# Photon indistinguishability of a silicon colour centre in a cavity: comments in the margin

**The line under comment.** An emitter in a cavity sends out two photons, one after each of two excitation pulses. They meet on a balanced beam splitter. Their indistinguishability is

$$
I=\frac{(1+\eta P)\,G}{(1+\eta P)\,G+2\gamma_d}.
$$

The comments below fix the symbols, derive the line twice and list what each derivation assumes.

## Comments on the symbols

**Beside "$G$ and $\eta$".** $G$ is the total decay rate of the excited state without the cavity mode, all channels included. $\eta$ is the fraction of these decays that emit a photon in the line to which the cavity is tuned. A non-radiative channel therefore raises $G$ and lowers $\eta$.

**Beside "$P$".** The cavity adds a rate $R$ to the line, and $P=R/(\eta G)$. The line then decays at $\eta G(1+P)$ and the other channels keep $(1-\eta)G$. The sum is

$$
\Gamma=(1-\eta)G+\eta G(1+P)=(1+\eta P)G=G+R .
$$

$P$ counts the added part. A factor $F$ defined as the ratio of the line's rates with and without the cavity is $F=1+P$.

**Beside "$\gamma_d$".** $\gamma_d$ is the rate at which pure dephasing damps the optical coherence, an amplitude. The coherence decays at $1/T_2=\Gamma/2+\gamma_d$, and the population at $1/T_1=\Gamma$. Hence

$$
\frac{T_2}{2T_1}=\frac{\Gamma}{\Gamma+2\gamma_d}=I .
$$

The factor 2 belongs to this convention. If $\gamma'=2\gamma_d$ denotes the pure-dephasing part of the full width at half maximum in angular frequency, the same result reads $\Gamma/(\Gamma+\gamma')$.

**Beside "$I$".** Let $p_c$ be the probability that the two photons leave by different ports, given that both are detected, with all detection times accepted. Then $I=1-2p_c$. Photons that share no coherence have $p_c=1/2$ and $I=0$. Photons in one common pure state have $p_c=0$ and $I=1$.

**Beside "broad cavity".** Let $g$ be the emitter–cavity coupling, with interaction $\hbar g(a^\dagger\sigma+a\sigma^\dagger)$, and $\kappa$ the decay rate of the cavity's photon number. The limit is $\kappa\to\infty$ at fixed $G$, $\gamma_d$ and $R=4g^2/\kappa$. Then $g/\kappa=\tfrac12\sqrt{R/\kappa}\to0$, so weak coupling is part of the limit.

## First derivation: master equation and correlation functions

**Beside "the cavity can be eliminated".** In the frame rotating at the common frequency of line and cavity,

$$
\dot\rho=-ig[a^\dagger\sigma+a\sigma^\dagger,\rho]+\kappa\mathcal D[a]\rho+G\mathcal D[\sigma]\rho+\tfrac{\gamma_d}{2}\mathcal D[\sigma_z]\rho ,
$$

with $\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}$ and $\sigma_z=\pm1$ in the excited and ground state. All free decays are lumped into $G\mathcal D[\sigma]$, because each of them ends the emission from that pulse.

One excitation is present at the start. Write $|e\rangle$ for the excited emitter with an empty cavity, and $|c\rangle$ for the ground-state emitter with one cavity photon. Set $\rho_{ee}=p$, $\rho_{cc}=n$ and $\rho_{ec}=iu$. The master equation gives

$$
\dot p=-2gu-Gp,\qquad
\dot n=2gu-\kappa n,
$$

$$
\dot u=g(p-n)-\tfrac12(\kappa+G+2\gamma_d)u .
$$

Now insert $g=\tfrac12\sqrt{R\kappa}$ and rescale with $u=\sqrt{R/\kappa}\,v$ and $n=(R/\kappa)\,m$:

$$
\dot p=-Rv-Gp,\qquad \dot m=\kappa(v-m),
$$

$$
\dot v=\tfrac{\kappa}{2}(p-v)-\tfrac12Rm-\tfrac12(G+2\gamma_d)v .
$$

The terms with $\kappa$ pull $v$ to $p$ and $m$ to $v$ within a time of order $1/\kappa$. In the limit $v=m=p$, and

$$
\dot p=-(R+G)p=-\Gamma p,\qquad p(t)=e^{-\Gamma t}.
$$

The photon flux out of the cavity is $\kappa n=Rp$. This identifies $R=4g^2/\kappa$ as the added rate.

**Beside "the coherence decays at half the population rate, plus dephasing".** The field's first-order correlation is $\langle a^\dagger(t+\tau)a(t)\rangle$. The quantum regression theorem says that the operator $a\rho(t)$ evolves in $\tau$ under the same master equation. It has the form

$$
X=|0\rangle\big(X_e\langle e|+X_c\langle c|\big),\qquad X_e(0)=-iu(t),\quad X_c(0)=n(t),
$$

where $|0\rangle$ holds no excitation. The correlation is $\mathrm{Tr}(a^\dagger X)=X_c$. The jump terms of the decay vanish on $X$, since neither $a$ nor $\sigma$ can lower $|0\rangle$. What remains is

$$
\dot X_e=igX_c-\big(\tfrac G2+\gamma_d\big)X_e,\qquad
\dot X_c=igX_e-\tfrac\kappa2X_c .
$$

With $X_e=-i\sqrt{R/\kappa}\,\nu$ and $X_c=(R/\kappa)\mu$ these become

$$
\dot\nu=-\tfrac12R\mu-\big(\tfrac G2+\gamma_d\big)\nu,\qquad
\dot\mu=\tfrac\kappa2(\nu-\mu),
$$

with $\nu(0)=v(t)$ and $\mu(0)=m(t)$. In the limit, $\mu=\nu$ and both start at $p(t)$. Therefore

$$
\mu(t,\tau)=e^{-\Gamma t}\,e^{-(\Gamma/2+\gamma_d)\tau},\qquad \tau\ge0 .
$$

**Beside "coincidences measure the overlap".** Let $a_1$ and $a_2$ be the fields of the two photons after the earlier one has been delayed to arrive with the later one. The output fields are $(a_1+a_2)/\sqrt2$ and $(a_1-a_2)/\sqrt2$. In the coincidence rate for detection at $t$ in the first port and $t'$ in the second, each pulse supplies one photon. The surviving product of annihilation operators is

$$
\tfrac12\big[a_1(t')a_2(t)-a_2(t')a_1(t)\big].
$$

Its squared norm has two direct terms and two cross terms. For independent pulses with equal statistics it equals

$$
\tfrac12\Big[n(t)n(t')-\big|\langle a^\dagger(t')a(t)\rangle\big|^2\Big].
$$

Integrate over both times and divide by $(\int n\,dt)^2$, the weight of all events in which both photons are detected. The result is $p_c=(1-I)/2$, with

$$
I=\frac{\iint|\langle a^\dagger(t')a(t)\rangle|^2\,dt\,dt'}{\big(\int n\,dt\big)^2}
=\frac{2\int_0^\infty\!\!\int_0^\infty\mu(t,\tau)^2\,dt\,d\tau}{\big(\int_0^\infty m\,dt\big)^2}.
$$

The 2 in the last form collects the two time orders. The factor $(R/\kappa)^2$ has cancelled.

**Beside "the integral is elementary".** The two time integrals factorise:

$$
I=2\,\Gamma^2\int_0^\infty e^{-2\Gamma t}dt\int_0^\infty e^{-(\Gamma+2\gamma_d)\tau}d\tau
=2\,\Gamma^2\,\frac1{2\Gamma}\,\frac1{\Gamma+2\gamma_d}
=\frac{\Gamma}{\Gamma+2\gamma_d}.
$$

With $\Gamma=(1+\eta P)G$ this is the stated line.

## Second derivation: golden rule and a race between jumps

This route uses no two-time correlation function. It follows two emitters from click to click.

**Beside "the added rate, again".** Treat the damped cavity as a continuum of modes. The coupling $g^2$ is spread over angular frequency with a normalised Lorentzian weight,

$$
g^2\,\frac{\kappa/2\pi}{(\omega-\omega_c)^2+\kappa^2/4}.
$$

Fermi's golden rule multiplies the value at the emitter's frequency by $2\pi$. At resonance

$$
R=2\pi g^2\,\frac{\kappa/2\pi}{\kappa^2/4}=\frac{4g^2}{\kappa}.
$$

The dephased emitter line is narrow against $\kappa$ in the stated limit, so the weight is constant across it. Rates of exclusive channels add, and $\Gamma=G+R=(1+\eta P)G$.

**Beside "two pulses, two emitters".** The delay makes the photons of two successive pulses coincide. Memoryless noise acts independently in the two pulses. The statistics are therefore those of two identical emitters, both excited at $t=0$. Write the state of emitter 1 first, as in $|eg\rangle$.

Behind the beam splitter, a click in port $+$ or $-$ applies

$$
J_\pm=\sqrt{R/2}\,(\sigma_1\pm\sigma_2).
$$

**Beside "the first click entangles".** Before the first click both emitters are excited, since an earlier loss would leave fewer than two photons to detect. Dephasing changes $|ee\rangle$ by a sign at most. The first click gives

$$
J_\pm|ee\rangle=\sqrt R\,|\pm\rangle,\qquad |\pm\rangle=\frac{|ge\rangle\pm|eg\rangle}{\sqrt2}.
$$

The state remembers the port. Acting again,

$$
J_+|+\rangle=\sqrt R\,|gg\rangle,\quad J_-|+\rangle=0,\quad
J_-|-\rangle=-\sqrt R\,|gg\rangle,\quad J_+|-\rangle=0 .
$$

Without dephasing the second photon takes the same port as the first.

**Beside "dephasing spoils the bunching".** The term $\tfrac{\gamma_d}{2}\mathcal D[\sigma_z]$ can be read as sudden sign flips $\sigma_z$ at rate $\gamma_d/2$. Since $\sigma_z^2=1$, this rate does not depend on the state. A flip multiplies the coherence by $-1$, a change of $-2$ times its value, so the coherence is damped at $2\times\gamma_d/2=\gamma_d$, as the convention demands.

A flip on either emitter exchanges $|+\rangle$ and $|-\rangle$ up to an overall sign. Two emitters flip at the total rate $\gamma_d$.

**Beside "the race".** After the first click three events compete:

- a click in the port that matches the present state, at rate $R$;
- a loss into the free channels, at rate $G$;
- an exchange of $|+\rangle$ and $|-\rangle$, at rate $\gamma_d$.

Let $q_s$ and $q_o$ be the probabilities that the second photon is detected in the same or the opposite port. Condition on the first event:

$$
q_s=\frac{R+\gamma_d q_o}{\Gamma+\gamma_d},\qquad
q_o=\frac{\gamma_d q_s}{\Gamma+\gamma_d}.
$$

The sum and the difference of these equations decouple:

$$
q_s+q_o=\frac{R}{\Gamma},\qquad q_s-q_o=\frac{R}{\Gamma+2\gamma_d}.
$$

Given that both photons are detected, $p_c=q_o/(q_s+q_o)$. Hence

$$
I=1-2p_c=\frac{q_s-q_o}{q_s+q_o}=\frac{\Gamma}{\Gamma+2\gamma_d}
=\frac{(1+\eta P)G}{(1+\eta P)G+2\gamma_d}.
$$

**Beside "where the 2 comes from".** In this route one exchange reverses the difference $q_s-q_o$. A reversal at rate $\gamma_d$ damps a difference at $2\gamma_d$. In the first route the same 2 arises from squaring a coherence.

## A model erbium emitter in silicon

**Beside "put in numbers".** Take a model of an erbium emitter in a silicon nanophotonic cavity. All its parameters are assumed: a free lifetime $1/G$ of 1.5 × 10⁻⁴ s, $\eta=$ 0.2, $P=$ 60 and $\gamma_d=$ 10⁴ s$^{-1}$. The results belong to this model.

| Quantity | Without cavity | With cavity |
|---|---|---|
| Total decay rate (s$^{-1}$) | 6670 | 8.67 × 10⁴ |
| Lifetime (s) | 1.50 × 10⁻⁴ | 1.15 × 10⁻⁵ |
| Indistinguishability $I$ | 0.250 | 0.812 |
| Coincidence probability $p_c$ | 0.375 | 0.0938 |

The column without cavity uses photons of the same line, collected from free emission.

**Beside "do not drop $\eta$".** Writing $1+P$ in place of $1+\eta P$ accelerates every decay channel, including those that the cavity does not touch. In this model it would give $I=$ 0.953, which is too high.

**Beside "what $P$ is needed".** Solving the result for $P$ gives

$$
P=\frac1\eta\left[\frac{2\gamma_d}{G}\,\frac{I}{1-I}-1\right].
$$

For a target $I=$ 0.9 the model needs $P=$ 130.

$P$ is varied in the plot, with $1/G=$ 1.5 × 10⁻⁴ s, $\eta=$ 0.2 and $\gamma_d=$ 10⁴ s$^{-1}$ held fixed. Both curves start from the value without cavity, 0.250, but the one with $1+P$ in place of $1+\eta P$ rises too steeply. It meets the target already at $P=$ 26, far below the $P$ that is really needed.

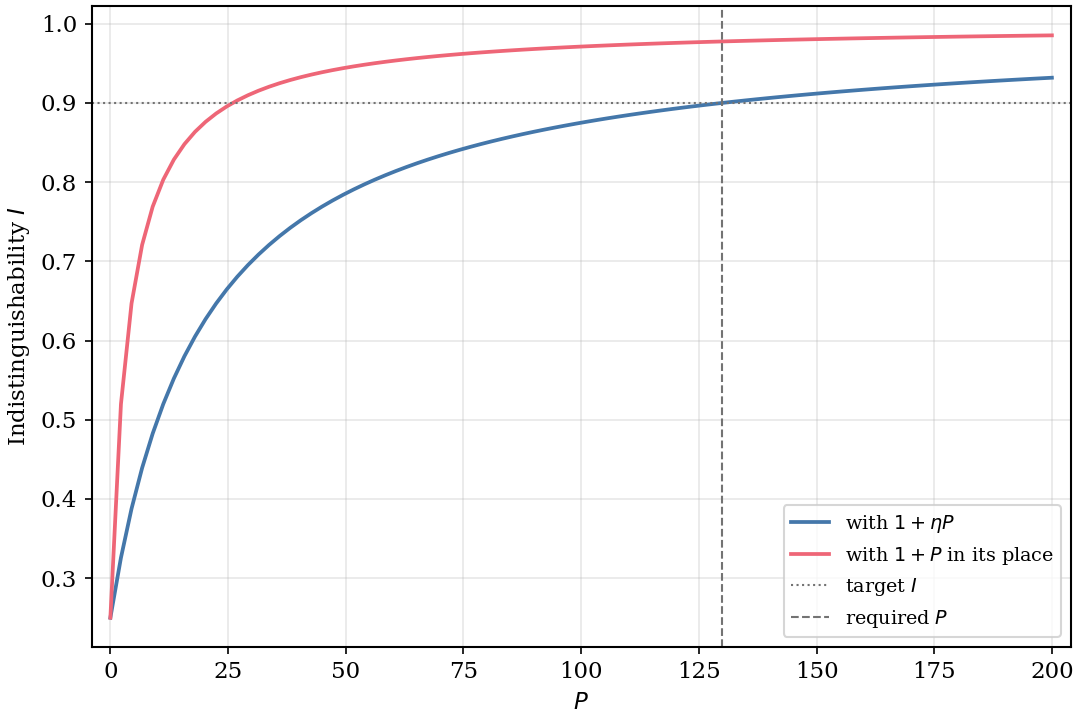

**Beside "efficiency is another quantity".** The probability that an excitation leaves through the cavity is

$$
\frac R\Gamma=\frac{\eta P}{1+\eta P},
$$

here 0.923. Later loss that is equal for both output ports and independent of time and frequency multiplies $q_s$ and $q_o$ by the same factor and leaves $I$ unchanged.

**Beside "how broad is broad".** The rescaled equations of the first derivation hold before $\kappa\to\infty$ is taken. Products of their variables also obey linear equations, so the double integral for $I$ follows by matrix inversion. With an assumed $\kappa=$ 10⁹ s$^{-1}$ and $g=\tfrac12\sqrt{R\kappa}$, the result differs from the limiting formula by a relative amount of 2.2 × 10⁻⁵.

**Beside "the same line".** Both derivations give the two photons one centre frequency. Suppose instead that the emitter's angular frequency differs by a fixed $\delta$ between the pulses, with $|\delta|\ll\kappa$. After the first click the relative phase of $|ge\rangle$ and $|eg\rangle$ turns at $\delta$. The difference between the populations of the matching and the opposite state gains a factor $\cos\delta s$ after a time $s$, and

$$
I_\delta=\int_0^\infty\Gamma e^{-(\Gamma+2\gamma_d)s}\cos(\delta s)\,ds
=\frac{\Gamma(\Gamma+2\gamma_d)}{(\Gamma+2\gamma_d)^2+\delta^2}.
$$

For an assumed $\delta=$ 10⁵ s$^{-1}$ the model's value falls from 0.812 to 0.432. At $\delta=0$ the stated result returns.

## What each route assumes

**Both routes.**

- Each pulse prepares the excited state at once and fully, and no second excitation follows within the pulse.
- The line and the cavity are resonant, and the line's frequency is the same in both pulses.
- Pure dephasing is Markovian, with one constant rate $\gamma_d$.
- The cavity leaves the free rate $G$ unchanged and adds $R$ to the line.
- The beam splitter is balanced, the delay matches the pulse spacing, and all detection times count.
- $\kappa\to\infty$ at fixed $R$, $G$ and $\gamma_d$.

**The first route.** It assumes the master equation for emitter and cavity together, and the quantum regression theorem for the two-time correlation. It obtains $R$ and the slaving of the cavity field to the emitter from the equations of motion.

**The second route.** It assumes the golden rule for $R$, which takes the emitter–cavity coupling to lowest order. It also assumes that the cavity field follows the emitter without delay, so that a click acts through $\sigma_1\pm\sigma_2$. It needs the reading of the Markovian master equation as random jumps, but no correlation function.